## What a linear correction leaves of a wavy wafer

Let a wafer carry a displacement error $u(x)$ along $x$ that depends on $x$ alone:

$$u(x)=A\cos(qx+\varphi),\qquad q=\frac{2\pi}{\Lambda},$$

with amplitude $A$ and period $\Lambda$. The wafer is exposed in fields of width $W=2a$. Each field receives its own offset and its own slope along $x$, chosen by least squares with equal weight at every point of the field. The aim is the share of the mean-square error that survives.

**Conventions.** For a field centred at $X$, put $t=(x-X)/a$, so that $-1\le t\le 1$. Write

$$\langle f\rangle=\frac12\int_{-1}^{1}f(t)\,dt,\qquad \kappa=qa=\frac{\pi W}{\Lambda},\qquad \theta=qX+\varphi .$$

Then $u=A\cos(\kappa t+\theta)$ inside the field, and $\theta$ is the phase of the wave at the field centre. The spherical Bessel functions needed are

$$j_0(\kappa)=\frac{\sin\kappa}{\kappa},\qquad j_1(\kappa)=\frac{\sin\kappa}{\kappa^2}-\frac{\cos\kappa}{\kappa}.$$

## Problem 1: The best offset and slope

A correction $b+mt$ is subtracted from a square-integrable error $u(t)$. Find the $b$ and $m$ that minimise $J=\langle(u-b-mt)^2\rangle$, and find the minimum.

**Pause and predict.** Will the best offset change when the slope correction is switched on? Look at $\langle t\rangle$ before you decide.

### Solution

The averages needed are $\langle t\rangle=0$ and $\langle t^2\rangle=1/3$. Expanding the square gives

$$J=\langle u^2\rangle-2b\langle u\rangle-2m\langle tu\rangle+b^2+\frac{m^2}{3}.$$

There is no term in $bm$, because $\langle t\rangle=0$. The offset and slope are therefore independent, and the best offset does not change. Completing both squares gives

$$J=\langle u^2\rangle-\langle u\rangle^2-3\langle tu\rangle^2+(b-\langle u\rangle)^2+\frac13\left(m-3\langle tu\rangle\right)^2 .$$

The last two terms are non-negative and vanish together at

$$b=\langle u\rangle,\qquad m=3\langle tu\rangle,$$

which leaves

$$J_{\min}=\langle u^2\rangle-\langle u\rangle^2-3\langle tu\rangle^2 .$$

The coefficient $m$ is the slope's contribution to the correction at the field edge $t=1$. The corresponding magnification change is $m/a$.

## Problem 2: The correction for a wave

Find $b$ and $m$ for $u=A\cos(\kappa t+\theta)$.

**Pause and predict.** A field may be centred on a crest ($\theta=0$) or on a node ($\theta=\pi/2$). Which of the two calls for an offset, and which for a slope?

### Solution

Split the wave into parts even and odd in $t$:

$$u=A\cos\theta\cos\kappa t-A\sin\theta\sin\kappa t .$$

The odd part drops out of $\langle u\rangle$, and the even part drops out of $\langle tu\rangle$. The remaining integrals are

$$\langle\cos\kappa t\rangle=\frac{\sin\kappa}{\kappa}=j_0(\kappa),$$

$$\langle t\sin\kappa t\rangle=\int_0^1 t\sin\kappa t\,dt=\left[-\frac{t\cos\kappa t}{\kappa}+\frac{\sin\kappa t}{\kappa^2}\right]_0^1=j_1(\kappa).$$

Hence

$$b=A\cos\theta\,j_0(\kappa),\qquad m=-3A\sin\theta\,j_1(\kappa).$$

At a crest $m=0$, so the correction is a pure offset. At a node $b=0$, so it is a pure slope.

## Problem 3: What remains in one field

Find $J_{\min}$ as a function of the phase $\theta$.

**Pause and predict.** Even and odd parts have been corrected separately. What form should the dependence on $\theta$ take?

### Solution

The product $\cos\kappa t\sin\kappa t$ is odd and averages to zero. The squares average to

$$\langle\cos^2\kappa t\rangle=\frac{1+j_0(2\kappa)}2,\qquad \langle\sin^2\kappa t\rangle=\frac{1-j_0(2\kappa)}2 .$$

Inserting these and the averages of Problem 2 into $J_{\min}$ gives

$$J_{\min}(\theta)=A^2\left[\mathcal E\cos^2\theta+\mathcal O\sin^2\theta\right],$$

$$\mathcal E=\frac{1+j_0(2\kappa)}2-j_0(\kappa)^2,\qquad \mathcal O=\frac{1-j_0(2\kappa)}2-3j_1(\kappa)^2 .$$

Since $\cos^2\theta+\sin^2\theta=1$, the residual of any field is a weighted mean of two extremes. A crest-centred field has the root-mean-square (rms) residual $A\sqrt{\mathcal E}$, and a node-centred field has $A\sqrt{\mathcal O}$.

## Problem 4: The phase average

Let $\theta$ be uniformly distributed over a full turn. Find the residual variance fraction $\mathcal R$, defined as the phase-averaged mean square after correction divided by that before correction.

**Pause and predict.** The terms $j_0(2\kappa)$ enter $\mathcal E$ and $\mathcal O$ with opposite signs. What will the average do to them?

### Solution

Both $\cos^2\theta$ and $\sin^2\theta$ average to $1/2$. The corrected mean square is therefore $A^2(\mathcal E+\mathcal O)/2$. Before correction it is $A^2/2$, because $\cos^2(\kappa t+\theta)$ averages to $1/2$ over $\theta$ at every $t$. The ratio is $\mathcal E+\mathcal O$, in which the terms $j_0(2\kappa)$ cancel:

$$\boxed{\mathcal R(\kappa)=1-j_0(\kappa)^2-3\,j_1(\kappa)^2,\qquad \kappa=qa}$$

The two subtracted terms are the shares removed by offset and by slope. With the offset alone, the same average gives $\mathcal R_0=1-j_0(\kappa)^2$.

For $\kappa\to\infty$ both Bessel functions tend to zero and $\mathcal R\to1$. A field that spans many periods gains nothing from a linear correction in this limit.

At $W=\Lambda$ the curve for the offset alone reaches 1, while the curve for offset and slope lies lower, because the slope still removes 30.4 % of the variance. The plot shows $\mathcal R_0$ and $\mathcal R$ against $W/\Lambda=\kappa/\pi$, both averaged over a uniform phase. For fields much shorter than the period both fractions are small, and adding the slope keeps the residual low up to wider fields.

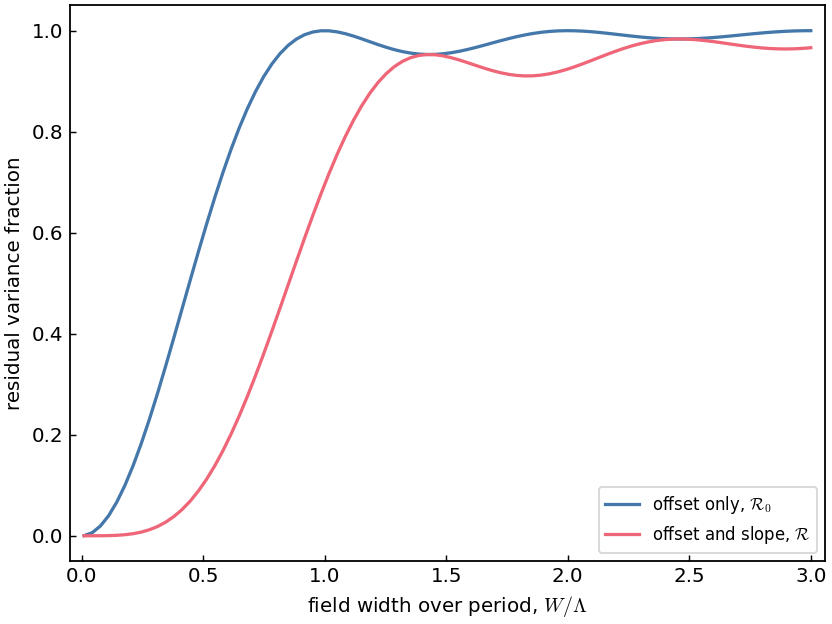

## Problem 5: Fields short compared with the period

Expand $\mathcal R$ for small $\kappa$ through order $\kappa^6$, and find which fields carry the leading residual.

**Pause and predict.** Offset and slope remove the constant and linear terms of a Taylor series. Which power of $\kappa$ should then lead in the *mean square*?

### Solution

The first uncorrected term of the wave is quadratic in $\kappa t$, so its square suggests $\kappa^4$. The coefficient follows from

$$j_0(\kappa)=1-\frac{\kappa^2}{3!}+\frac{\kappa^4}{5!}-\frac{\kappa^6}{7!}+\dots,\qquad j_1(\kappa)=-\frac{dj_0}{d\kappa}.$$

Squaring the two series gives

$$j_0^2=1-\frac{\kappa^2}{3}+\frac{2\kappa^4}{45}-\frac{\kappa^6}{315}+\dots,$$

$$3j_1^2=\frac{\kappa^2}{3}-\frac{\kappa^4}{15}+\frac{\kappa^6}{175}+\dots$$

The terms in $\kappa^2$ cancel in the sum, and

$$\mathcal R=\frac{\kappa^4}{45}\left(1-\frac{4\kappa^2}{35}+\dots\right).$$

The same expansion of the two extremes gives

$$\mathcal E=\frac{\kappa^4}{45}\left(1-\frac{\kappa^2}{7}+\dots\right),\qquad \mathcal O=\frac{\kappa^4}{45}\left(\frac{\kappa^2}{35}+\dots\right).$$

The leading term belongs to $\mathcal E$. Near a crest the wave is a parabola, which a straight line cannot follow. Near a node the first uncorrected term is cubic, so $\mathcal O$ starts two powers of $\kappa$ later.

The rms residual is proportional to $\sqrt{\mathcal R}$ and hence to $W^2/\Lambda^2$ at leading order. Halving the field width divides it by 4 in this limit.

## Problem 6: A long wave and wide fields

The distortion period is 100 mm and the fields are 26 mm wide along $x$. Find the residual variance fraction and compare it with the leading term $\kappa^4/45$.

**Pause and predict.** Will the leading term come out above or below the full result? The sign of the next term in Problem 5 gives a hint.

### Solution

The half-width is 13 mm, and

$$\kappa=\frac{\pi W}{\Lambda}$$

equals 0.817. The full formula gives $\mathcal R=$ 0.00916, so 0.916 % of the variance survives. The rms error falls to 9.57 % of its uncorrected value.

The leading term gives 0.00989, which lies above the full result by 7.93 %. This agrees with the negative sign of the next term.

If the same wave were corrected in fields of half this width, the rms residual would fall by a further factor of 3.89, compared with 4 from the leading term.

## Problem 7: From a fraction to nanometres on silicon

Consider a model silicon wafer. Its first layer was printed at a uniform temperature of 293 K. During the second exposure the mean temperature is the same, but a temperature wave of the period in Problem 6 is present:

$$\delta T(x)=-T_1\sin(qx+\varphi),$$

with an assumed amplitude $T_1=$ 0.1 K. The exposure tool prints an undistorted grid apart from its field corrections.

The model plate is flat and has its cubic axes along $x$, $y$ and $z$. Its stresses along $x$ and $z$ vanish, its total strain along $y$ is zero, and it has no shear. Find the distortion amplitude, the residual after correction, and the temperature amplitude allowed by an rms budget of 0.2 nm.

The compiled values for silicon are a linear expansion coefficient $\alpha=$ 2.6 ppm/K at 293 K (Kaye and Laby Online), and $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). The model uses all three at the mean temperature.

**Pause and predict.** A warm stripe is prevented from expanding along $y$. Will it expand along $x$ by more or by less than $\alpha\,\delta T$?

### Solution

**Strain.** Let $e_x,e_y,e_z$ be the elastic strains, meaning total strain minus $\alpha\,\delta T$. The two stress conditions are

$$C_{11}e_x+C_{12}(e_y+e_z)=0,\qquad C_{11}e_z+C_{12}(e_x+e_y)=0 .$$

Their difference is $(C_{11}-C_{12})(e_x-e_z)=0$. The two constants differ, so $e_x=e_z$, and then

$$e_x=-\nu e_y,\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}} .$$

Zero total strain along $y$ means $e_y=-\alpha\,\delta T$. The total strain along $x$ is therefore

$$\frac{du}{dx}=\alpha\,\delta T+e_x=(1+\nu)\,\alpha\,\delta T .$$

With $\nu=$ 0.279, the stripe expands along $x$ by more than $\alpha\,\delta T$.

**Amplitude.** Integrating, with the uniform shift set to zero, gives $u=A\cos(qx+\varphi)$ with

$$A=\frac{(1+\nu)\,\alpha\,T_1}{q},$$

which equals 5.29 nm.

**Residual.** The phase-averaged rms error is $A\sqrt{\mathcal R/2}$, where the fraction is 1 without correction and $\mathcal R_0$ with the offset alone.

| Correction in each field | Variance fraction | Rms error (nm) |
|---|---:|---:|
| none | 1 | 3.74 |
| offset | 0.204 | 1.69 |
| offset and slope | 0.00916 | 0.358 |

Individual fields spread around the last entry. A crest-centred field keeps an rms residual $A\sqrt{\mathcal E}$ of 0.502 nm, and a node-centred field keeps $A\sqrt{\mathcal O}$, which is 0.0700 nm.

**Pause and predict.** Should a budget that every field must meet be set by $\mathcal R/2$ or by $\mathcal E$?

**Budget.** The residual is proportional to $T_1$. If the phase-averaged rms residual may reach a value $\delta$, then

$$T_1=\frac{q\,\delta}{(1+\nu)\,\alpha\,\sqrt{\mathcal R/2}} .$$

For $\delta=$ 0.2 nm this is 0.0558 K. If every field must meet the budget whatever its phase, the larger extreme $\mathcal E$ replaces $\mathcal R/2$, and the allowed amplitude drops to 0.0399 K.

These temperatures and nanometre values belong to the model plate. The variance fractions depend on $W/\Lambda$ alone, so they hold for any amplitude of the wave under the stated least-squares correction and uniform phase.